# Pinning window and volume range of a droplet on a wire tip

## Statement

A liquid gold–indium droplet sits on the flat, circular top facet of an InP wire of radius $R$ and wets the whole facet. The side wall meets the top facet at a right angle. The contact angle $\beta$ is measured through the liquid, from the top facet to the liquid surface. Each facet $i$ (top or side) has a Young angle $\theta_i$, defined by

$$\gamma\cos\theta_i=\gamma_{\mathrm{sv},i}-\gamma_{\mathrm{sl},i},$$

where $\gamma$ is the surface tension of the liquid, and $\gamma_{\mathrm{sv},i}$ and $\gamma_{\mathrm{sl},i}$ are the energies per area of the solid–vapour and solid–liquid interfaces. Formulas use radians; numerical angles are given in degrees.

**Window.** For $0<\theta_{\mathrm{side}}<\pi/2$ the contact line stays at the edge when

$$\theta_{\mathrm{top}}<\beta<\beta_{\max},\qquad \beta_{\max}=\frac{\pi}{2}+\theta_{\mathrm{side}} .$$

Below the window the line recedes over the top facet. Above it the line advances down the side wall. For $\theta_{\mathrm{side}}\ge\pi/2$ the upper condition becomes $\beta<\pi$.

**Volume.** The pinned droplet has the volume

$$V=\frac{\pi R^3(1-\cos\beta)^2(2+\cos\beta)}{3\sin^3\beta}=\frac{\pi R^3}{6}\,G(\beta),\qquad G=3t+t^3,\quad t=\tan\frac{\beta}{2}.$$

It rises with $\beta$:

$$\frac{dV}{d\beta}=\frac{\pi R^3}{(1+\cos\beta)^2}>0 .$$

The window in angle is therefore a window in volume, from $V_{\min}=V(\theta_{\mathrm{top}})$ to $V_{\max}=V(\beta_{\max})$.

**Premises.** The liquid surface is a spherical cap, so gravity is left out. The surface tension is isotropic, the facets are uniform and rigid, the edge is sharp, and the contact line has no energy of its own. Displacements of the line keep the axial symmetry and the liquid volume.

## Question

A model droplet is pinned on a tip of radius 20 nm at $\beta_0=$ 120°. The assumed Young angles are $\theta_{\mathrm{top}}=$ 70° and $\theta_{\mathrm{side}}=$ 50°. One condition is changed at a time, starting from this reference state:

- **A.** The same liquid volume sits on a thinner wire, of radius 12 nm.
- **B.** The Young angle of the side wall falls by 5°.
- **C.** The Young angle of the top facet rises by 5°.
- **D.** The surface tension falls to 0.95 times its value, while $\gamma_{\mathrm{sv},i}-\gamma_{\mathrm{sl},i}$ stays the same on both facets.
- **E.** The indium supply stops and all indium leaves the droplet. Its assumed share of the initial liquid volume is 0.8. The gold stays liquid, volumes add, and the wire radius and both Young angles stay the same.

How do the volume limits move, and does the droplet remain pinned?

## Prediction by reasoning

**A. Thinner wire.** Both volume limits scale as $R^3$, so both fall. The droplet volume $V_0$ does not, so $\beta$ must rise. The upper limit is reached at the radius

$$R_{\mathrm{c}}=R\left(\frac{V_0}{V_{\max}}\right)^{1/3},$$

with $R$ and $V_{\max}$ taken in the reference state. On a wire thinner than $R_{\mathrm{c}}$ the droplet runs onto the side wall.

**B. Smaller side angle.** The upper limit falls and the lower one stays. For a small decrease $\varepsilon$ of the angle, the loss of capacity is

$$-\Delta V_{\max}\approx\frac{\pi R^3\varepsilon}{(1+\cos\beta_{\max})^2}.$$

The slope $dV/d\beta$ grows with $\beta$, so this estimate, taken at the upper end of the interval, is larger than the true loss.

**C. Larger top angle.** The lower limit rises and the upper one stays. The same formula with $\theta_{\mathrm{top}}$ in place of $\beta_{\max}$ gives the first-order rise. Since $\theta_{\mathrm{top}}<\beta_{\max}$, one degree moves the lower volume limit less than the upper one. The ratio of the two slopes is

$$\left(\frac{1+\cos\theta_{\mathrm{top}}}{1+\cos\beta_{\max}}\right)^2 .$$

**D. Lower surface tension.** With the solid energies held, $\cos\theta_i$ is proportional to $1/\gamma$, so

$$\frac{d\theta_i}{d\ln\gamma}=\cot\theta_i .$$

Both Young angles lie below $\pi/2$, so both fall with $\gamma$, and both volume limits fall too. The side angle is the smaller one and has the larger cotangent. The upper end of the window therefore moves further than the lower end, and the window narrows.

**E. Loss of indium.** The volume falls while its limits stay, so $\beta$ falls. The line leaves the edge if the lost share exceeds $1-V_{\min}/V_0$. It then comes to rest on the top facet at the angle $\theta_{\mathrm{top}}$. Caps of equal angle have volumes proportional to the cube of the base radius, so the new base radius is

$$r=R\left(\frac{V}{V_{\min}}\right)^{1/3}.$$

## Calculation

The angle that a given volume would need at the edge follows from $t^3+3t=G$ with $V=\pi R^3G/6$. Setting $t=2\sinh u$ turns the left side into $2\sinh 3u$, hence

$$\beta=2\arctan\!\left[2\sinh\!\left(\tfrac13\operatorname{arsinh}\tfrac{G}{2}\right)\right].$$

In the reference state $V_0=$ 4.35 × 10⁴ nm³ and $\beta_{\max}=$ 140°. All volumes in the table are divided by this $V_0$.

| Case | $V/V_0$ | $V_{\min}/V_0$ | $V_{\max}/V_0$ | $\beta$ needed at the edge | Outcome |
|---|---|---|---|---|---|
| Reference | 1 | 0.235 | 2.79 | 120° | pinned |
| A | 1 | 0.0508 | 0.602 | 147° | advances onto side wall |
| B | 1 | 0.235 | 2.05 | 120° | pinned |
| C | 1 | 0.265 | 2.79 | 120° | pinned |
| D | 1 | 0.229 | 2.37 | 120° | pinned |
| E | 0.200 | 0.235 | 2.79 | 63.2° | recedes over top facet |

**A.** The critical radius is 14.2 nm. The new wire is thinner, and the angle needed at its edge lies above $\beta_{\max}$.

**B.** The upper limit falls by 0.738 $V_0$. The first-order estimate is 0.920 $V_0$, larger as predicted.

**C.** The lower limit rises by 0.0298 $V_0$. The ratio of slopes at the two ends of the reference window is 32.9, so the same step in angle costs far less volume here than in case B.

**D.** The lower end of the window moves from 70° to 68.9° and the upper end from 140.0° to 137.4°. The window narrows by 1.48°.

**E.** The droplet tolerates the loss of a share 0.765 of its volume. The assumed indium share is larger, so the line recedes, to a base radius of 18.9 nm.

Cases B to D change the reserve of the droplet and leave its shape as it was. Cases A and E carry it through opposite ends of the window.

The wire radius is varied here at fixed Young angles $\theta_{\mathrm{top}}=$ 70° and $\theta_{\mathrm{side}}=$ 50°, and the two curves show the volume limits divided by the reference volume $V_0$. A droplet is pinned between the curves, as in the reference state. Case A lies above the upper limit, and case E lies below the lower one.

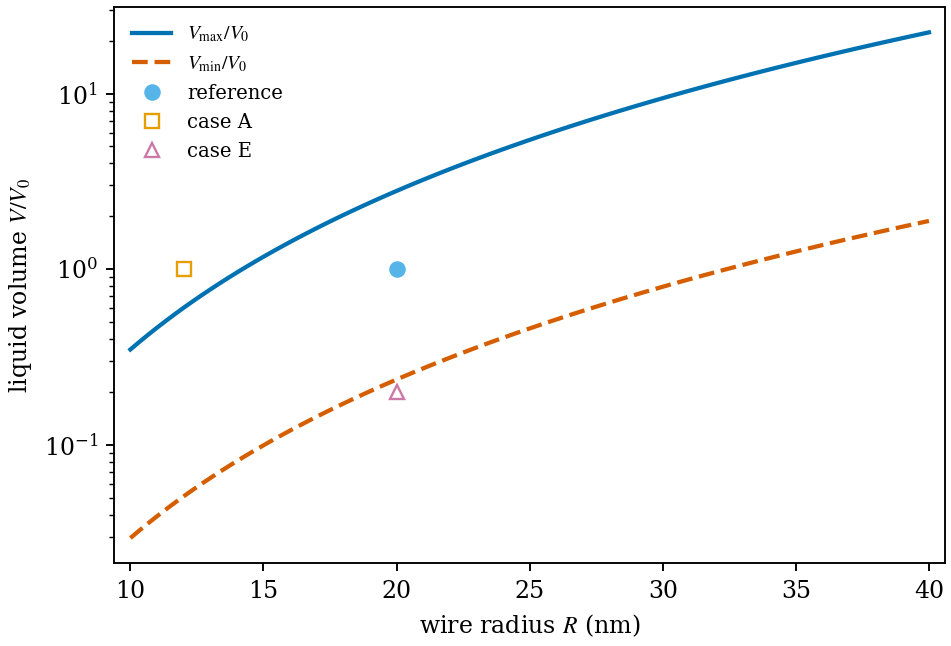

## Proof

### Volume and area of the cap

A cap of base radius $r$ and contact angle $\beta$ belongs to a sphere of radius $\rho=r/\sin\beta$. With the height $z$ counted from the base, its discs have the area $\pi[\rho^2-(z+\rho\cos\beta)^2]$. Integration from $0$ to $\rho(1-\cos\beta)$ gives

$$V=\frac{\pi\rho^3}{3}(1-\cos\beta)^2(2+\cos\beta),$$

which is the stated volume when $r=R$. The cap height is $rt$, so equivalently $V=\pi r^3(3t+t^3)/6$. Differentiation, with $1+t^2=2/(1+\cos\beta)$, gives the stated slope.

The liquid–vapour area is

$$A=2\pi\rho^2(1-\cos\beta)=\frac{2\pi r^2}{1+\cos\beta}.$$

At fixed base radius, dividing $dA/d\beta$ by $dV/d\beta$ yields

$$\left(\frac{\partial A}{\partial V}\right)_r=\frac{2\sin\beta}{r}.$$

At fixed angle, $A\propto r^2$ and $V\propto r^3$. Therefore, at fixed volume,

$$\left(\frac{\partial A}{\partial r}\right)_V=\frac{2A}{r}-\frac{2\sin\beta}{r}\,\frac{3V}{r}=2\pi r\cos\beta .$$

### Lower end of the window

Let the wetted part of the top facet have radius $r\le R$. Up to a constant, the interface energy is $F=\gamma A-\gamma\cos\theta_{\mathrm{top}}\,\pi r^2$, and

$$\left(\frac{\partial F}{\partial r}\right)_V=2\pi r\gamma\,(\cos\beta-\cos\theta_{\mathrm{top}}).$$

Receding from $r=R$ costs energy when this derivative is negative, that is, when $\beta>\theta_{\mathrm{top}}$. If $\beta<\theta_{\mathrm{top}}$, the line recedes. At fixed volume $\beta$ rises as $r$ falls, and the motion ends where $\beta=\theta_{\mathrm{top}}$. This is the rest state used in case E.

### Upper end of the window

Let the line move down the side wall by a small length $\delta$.

For $\beta>\pi/2$ the surface becomes a cap on a circle of radius $R$ at depth $\delta$. This cap encloses the liquid and a piece of wire of volume $\pi R^2\delta$. Its angle $\beta'$ thus obeys $V(\beta')=V+\pi R^2\delta$. The newly wetted wall contributes $-\gamma\cos\theta_{\mathrm{side}}\,2\pi R\delta$, so

$$\frac{dF}{d\delta}=\gamma\,\frac{2\sin\beta'}{R}\,\pi R^2-2\pi R\gamma\cos\theta_{\mathrm{side}}=2\pi R\gamma\,(\sin\beta'-\cos\theta_{\mathrm{side}}).$$

At $\delta=0$, where $\beta'=\beta$, advance costs energy when $\cos(\beta-\pi/2)>\cos\theta_{\mathrm{side}}$, that is, when $\beta<\pi/2+\theta_{\mathrm{side}}$.

For $\beta\le\pi/2$ the liquid surface below the edge has at least the area of the wall it covers. Widening the rim of the cap above does not lower the cap area to first order, because $\cos\beta\ge0$. The volume held below the edge is of second order. Hence

$$\Delta F\ge2\pi R\gamma(1-\cos\theta_{\mathrm{side}})\,\delta>0$$

to first order, and the line does not advance. This completes the window.

### What follows an advance

Once $\beta>\beta_{\max}$, the line moves down and $\delta$ grows. The relation $V(\beta')=V+\pi R^2\delta$ makes $\beta'$ grow as well, so $\sin\beta'$ falls and $dF/d\delta$ becomes more negative. As long as the cap covers the tip, the advancing line finds no axisymmetric rest position. The two ends of the window thus differ: a receding line stops at $\theta_{\mathrm{top}}$, while an advancing line is driven on.